WURTZITE PIEZOELECTRIC COEFFICIENTS: INTERNAL PARAMETER AND QUASI-CUBIC LIMIT

QUESTION

(a) Find which strains produce a polarisation along c in a wurtzite crystal.
(b) Separate e₃₃ and e₃₁ into a clamped-ion part and a part due to the internal parameter u.
(c) Obtain e₃₃, e₃₁ and e₁₅ of ideal wurtzite from the zincblende coefficient e₁₄.
(d) Find du/dε₃ and du/dε₁ in the same limit and show that (b) and (c) agree.
(e) Evaluate the coefficients for a GaN-like model layer, and the charge released when it is compressed along c.

CONVENTIONS AND PREMISES

Axis 3 lies along +c, which points from a cation to the anion at the other end of the bond parallel to c. Axes 1 and 2 lie in the basal plane. The elementary charge is q > 0.

The strain tensor ε_jk is symmetric, and rigid rotation is excluded. In Voigt notation ε₁ = ε₁₁, ε₂ = ε₂₂, ε₃ = ε₃₃, ε₄ = 2ε₂₃, ε₅ = 2ε₁₃, ε₆ = 2ε₁₂.

The crystal is an insulator held at zero macroscopic electric field. δP_i is the charge per unit area carried through it along axis i while the strain is applied. To first order in strain

  δP_i = Σ_jk e_ijk ε_jk, with e_ijk = e_ikj.   (1)

The Voigt coefficients are e₃₃ = e₃₃₃, e₃₁ = e₃₁₁ and e₁₅ = e₁₁₃. The shear ε₁₃ enters the sum (1) twice, so its contribution to δP₁ is 2e₁₁₃ε₁₃ = e₁₅ε₅.

Premise A, used throughout: the response is linear, and the crystal has the wurtzite symmetry, with point group C₆ᵥ, two cations and two anions per cell, and every atom on a site of symmetry C₃ᵥ.

Premise B, used from part (c) on, is the quasi-cubic model:
  • The geometry is ideal, c/a = √(8/3) and u = 3/8.
  • Each cation–anion bilayer responds to the macroscopic strain as the same bilayer does in zincblende, with the same Born charge.
  • The polarisation of the crystal is the mean over its bilayers.

SOLUTION (a): STRAINS THAT ACT ALONG c

The operations of C₆ᵥ leave the 3 direction unchanged. The coefficients e₃jk therefore form a symmetric second-rank tensor that is invariant under the sixfold rotation about axis 3.

  • The pair (e₃₁₃, e₃₂₃) is a vector in the basal plane. No nonzero vector in that plane survives a sixfold rotation, so both components vanish.
  • The basal block of e₃jk is a symmetric 2 × 2 matrix. If its eigenvalues differed, its principal axes would have to be mapped onto themselves by the sixfold rotation, which they are not. The eigenvalues are equal, and the block is a multiple of the unit matrix.

Hence

  δP₃ = e₃₁(ε₁ + ε₂) + e₃₃ε₃.   (2)

The same argument holds for any other quantity that is linear in strain and unchanged by the operations of C₆ᵥ. The change of the internal parameter is one:

  δu = (du/dε₁)(ε₁ + ε₂) + (du/dε₃)ε₃.   (3)

Shear strains do not change u to first order.

SOLUTION (b): THE INTERNAL PARAMETER

Step 1. Split the strain into two stages. In the first, all atoms follow the homogeneous deformation, so their fractional coordinates stay fixed. The charge carried in this stage defines the clamped-ion coefficients e₃₃⁰ and e₃₁⁰. In the second, the atoms move to their new equilibrium positions by additional displacements v, at fixed cell shape.

Step 2. Write the charge carried in the second stage. By the definition of the Born charge tensor Z*_ij of each atom,

  δP₃(internal) = (q/Ω) Σ_atoms Σ_j Z*_3j v_j,

where Ω is the cell volume.

Step 3. Reduce the Born charges by symmetry. The threefold axis through each atom makes Z*₃₁ = Z*₃₂ = 0. The two anions are related by the screw axis along c and share one value Z*₃₃ = Z*. The two cations likewise share one value. A rigid translation of the neutral crystal carries no net charge, so the Born charges of the cell add to zero, and the cation value is −Z*.

Step 4. Insert u. The cations sit at heights 0 and c/2, the anions at uc and (1/2 + u)c. Thus uc is the mean anion height minus the mean cation height. In the second stage this difference changes by c δu, that is,

  (v_A1 + v_A2)/2 − (v_C1 + v_C2)/2 = c δu,

where the v are components along axis 3. The sum in step 2 becomes

  δP₃(internal) = (qZ*/Ω)[(v_A1 + v_A2) − (v_C1 + v_C2)] = 2qZ* c δu/Ω.

Step 5. Insert the volume. The basal cell has area √3a²/2, so Ω = √3a²c/2 and

  δP₃(internal) = [4qZ*/(√3a²)] δu.

The length c has cancelled.

Step 6. Add the two stages and use (3):

  e₃₃ = e₃₃⁰ + [4qZ*/(√3a²)] du/dε₃
  e₃₁ = e₃₁⁰ + [4qZ*/(√3a²)] du/dε₁   (4)

Here Z* is the Born charge of the sublattice displaced by uc along +c from the other, which is the anion sublattice in the present convention. If the cation is described relative to the anion instead, both Z* and δu change sign, and the product in (4) is unchanged.

Equation (4) rests on premise A and does not require ideal values of c/a or u.

SOLUTION (c): ROTATION OF THE ZINCBLENDE TENSOR

Step 1. Tensor in cubic axes. Place a cation at the origin and an anion at (a_c/4)(1,1,1), where a_c is the cubic lattice constant. A half-turn about x reverses y and z, so a nonzero component e_ijk must contain an even total number of indices y and z. The half-turns about y and z give the corresponding conditions. Together they require the numbers of indices x, y and z to have equal parity. These numbers add to three, so each is one. The threefold axis along [111] permutes x, y, z cyclically, and e_ijk = e_ikj, so all six remaining components are equal:

  e_ijk = e₁₄ if i, j, k are all different, and 0 otherwise.   (5)

In particular δP_x = 2e₁₄ε_yz.

Step 2. New axes. Take

  axis 1: m = (1,1,−2)/√6
  axis 2: p = (−1,1,0)/√2
  axis 3: n = (1,1,1)/√3

This set is orthonormal and right-handed. The vector n points from the cation to the anion along their bond, as +c does in wurtzite.

Step 3. General rotated component. For axes a, b, d taken from this set, (5) gives

  e′(a,b,d) = e₁₄ S(a,b,d), where S is the sum of a_i b_j d_k over the six orders of i, j, k.

S is symmetric in its three arguments.

Step 4. Component e₃₃. All six terms are equal:

  S(n,n,n) = 6n_x n_y n_z = 6/(3√3) = 2/√3.

Step 5. Components e₃₁ and e₁₅. Both equal e₁₄S(n,m,m), because S is symmetric. Since every component of n is 1/√3,

  S(n,m,m) = (2/√3)(m_y m_z + m_x m_z + m_x m_y).

The vector m is perpendicular to n, so m_x + m_y + m_z = 0. Squaring this and using |m| = 1 gives

  0 = 1 + 2(m_y m_z + m_x m_z + m_x m_y).

The bracket equals −1/2, and S(n,m,m) = −1/√3. The vector p satisfies the same two conditions, so S(n,p,p) has the same value.

Step 6. Components with three basal indices. The rotated cubic tensor also contains such components, for example S(m,m,m) = 6m_x m_y m_z = −2/√6. The wurtzite repeat contains two bilayers related by a half-turn about c. This half-turn reverses axes 1 and 2, and hence every component with an odd number of basal indices. By premise B the crystal tensor is the mean over the two bilayers, so these components cancel. Components with two basal indices or none are the same in both bilayers and survive.

Result:

  e₃₃ = 2e₁₄/√3
  e₃₁ = e₁₅ = −e₁₄/√3 = −e₃₃/2   (6)

Consequence. Under an isotropic strain ε₁ = ε₂ = ε₃, equation (2) gives δP₃ proportional to e₃₃ + 2e₃₁, which is zero by (6). A nonzero value of e₃₃ + 2e₃₁ therefore shows that at least one part of premise B is not met.

The symmetry argument behind (5) applies equally to the clamped-ion tensor. With the clamped coefficient e₁₄⁰,

  e₃₃⁰ = 2e₁₄⁰/√3, e₃₁⁰ = −e₁₄⁰/√3.   (7)

SOLUTION (d): THE INTERNAL PARAMETER IN THE QUASI-CUBIC LIMIT

Step 1. Internal displacement in zincblende. Let v be the displacement of the anions relative to the cations, beyond the homogeneous deformation. It is a vector linear in strain, so the argument of (c), step 1, allows only v_x proportional to ε_yz and its cyclic partners. Write

  v_x = −ζ(a_c/2)ε_yz, and cyclically,   (8)

which defines the Kleinman parameter ζ.

Step 2. Meaning of ζ = 1. Apply ε_yz = ε_zy = η alone. The bond (a_c/4)(1,1,1) becomes (a_c/4)(1, 1+η, 1+η) + (v_x, 0, 0). To first order its squared length changes by

  a_c²η/4 + a_c v_x/2.

With (8) this is (1 − ζ)a_c²η/4, which vanishes for ζ = 1. The other three bonds follow from this one by half-turns about the cube axes. Each half-turn either preserves both η and v_x or reverses both, so the same condition keeps all four lengths fixed.

Step 3. Cubic coefficient. The cube of volume a_c³ contains four anions, so

  δP_x(internal) = 4qZ*v_x/a_c³ = −2qZ*ζε_yz/a_c².

Division by 2ε_yz gives

  e₁₄ = e₁₄⁰ − qZ*ζ/a_c².   (9)

Step 4. Strain along c. For ε₃ alone, ε_jk = n_j n_k ε₃, and each off-diagonal component is ε₃/3. Then v_x = v_y = v_z = −ζa_cε₃/6, and the component along n is

  n·v = −ζa_cε₃/(2√3).

Step 5. Strain in the basal plane. For ε₁ alone, ε_jk = m_j m_k ε₁. The bracket found in (c), step 5, gives

  n·v = −ζ(a_c/2)(1/√3)(−1/2)ε₁ = ζa_cε₁/(4√3).

Step 6. Convert to u. Ideal wurtzite with the same bond length has a = a_c/√2 and c = 2a_c/√3. The half-turn between the bilayers leaves n·v unchanged, so both bilayers have the same value and c δu = n·v. Division by c gives

  du/dε₃ = −ζ/4, du/dε₁ = ζ/8.   (10)

Step 7. Agreement of (b) and (c). The internal part of e₃₃ in (4) is

  [4qZ*/(√3a²)](−ζ/4) = −qZ*ζ/(√3a²) = (2/√3)(−qZ*ζ/a_c²),

where a² = a_c²/2 was used. This is 2/√3 times the internal part of e₁₄ in (9). The internal part of e₃₁ has the factor ζ/8 in place of −ζ/4 and is −1/2 times that of e₃₃. With (7), equation (4) reproduces (6) for e₃₃ and e₃₁.

The coefficient e₁₅ has no contribution from u, by (3). Its internal part comes from basal displacements, which the rotation in (c) includes.

Step 8. Independent check of (10). Take ζ = 1 and the traceless strain ε₃ = δ, ε₁ = ε₂ = −δ/2. Equation (10) gives δu = −δ/4 − δ/8 = −3δ/8.
  • The bond along c has length uc. It becomes (3/8)(1 − δ)(1 + δ)c, unchanged to first order.
  • Each of the other three bonds has squared length a²/3 + (1/2 − u)²c². Its first-order change is −a²δ/3 + c²δ/8, which vanishes for c² = 8a²/3.
All bond lengths are preserved, as ζ = 1 requires.

SOLUTION (e): NUMERICAL ILLUSTRATION, A GaN-LIKE LAYER

The layer obeys premises A and B. Its assumed parameters are a = 3.2 Å, anion Born charge Z* = −2.7, ζ = 0.6 and e₁₄⁰ = −0.7 C/m². The stiffness C₃₃ = 398 GPa is the compiled value for wurtzite GaN (Oses 2018), taken here as the stiffness at zero field.

Internal parameter, from (10):

  du/dε₃ = −0.150, du/dε₁ = 0.0750

Prefactor in (4):

  4qZ*/(√3a²) = −9.76 C/m²

Coefficient e₃₃, from (7) and (4):

  clamped-ion part: −0.808 C/m²
  internal part: 1.46 C/m²
  e₃₃ = 0.655 C/m²

The internal part is positive because Z* and du/dε₃ are both negative. It exceeds the magnitude of the clamped-ion part and so fixes the sign of e₃₃.

Coefficients e₃₁ and e₁₅, from (6):

  e₃₁ = e₁₅ = −0.328 C/m²

Check through the cubic coefficient: (9) gives e₁₄ = 0.567 C/m², and 2e₁₄/√3 = 0.655 C/m², equal to e₃₃ above.

With increasing ζ, e₃₃ rises from negative to positive values while e₃₁ = e₁₅ falls from positive to negative ones, and all three vanish together at ζ = 0.331. The coefficients are plotted against ζ for the model layer, with a = 3.2 Å, Z* = −2.7 and e₁₄⁰ = −0.7 C/m² held fixed.

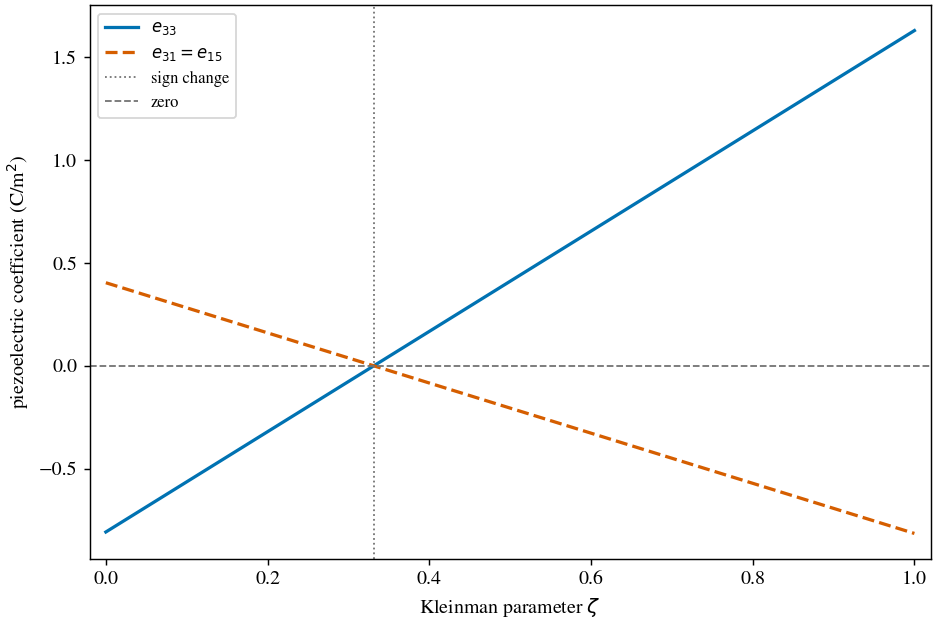

Now let the layer carry short-circuited electrodes on its two faces normal to c. Its basal dimensions are held fixed, and a stress σ₃ = −100 MPa is applied, the minus sign denoting compression. With ε₁ = ε₂ = 0 and zero field,

  ε₃ = σ₃/C₃₃ = −2.51 × 10⁻⁴
  δP₃ = e₃₃ε₃ = −1.65 × 10⁻⁴ C/m²

By Gauss's law at zero field, the free charge per area on the electrode at the +c face changes by −δP₃. It is positive here and corresponds to the removal of 1.03 × 10¹¹ electrons per cm² from that electrode. This charge belongs to the model layer, since it rests on the assumed parameters.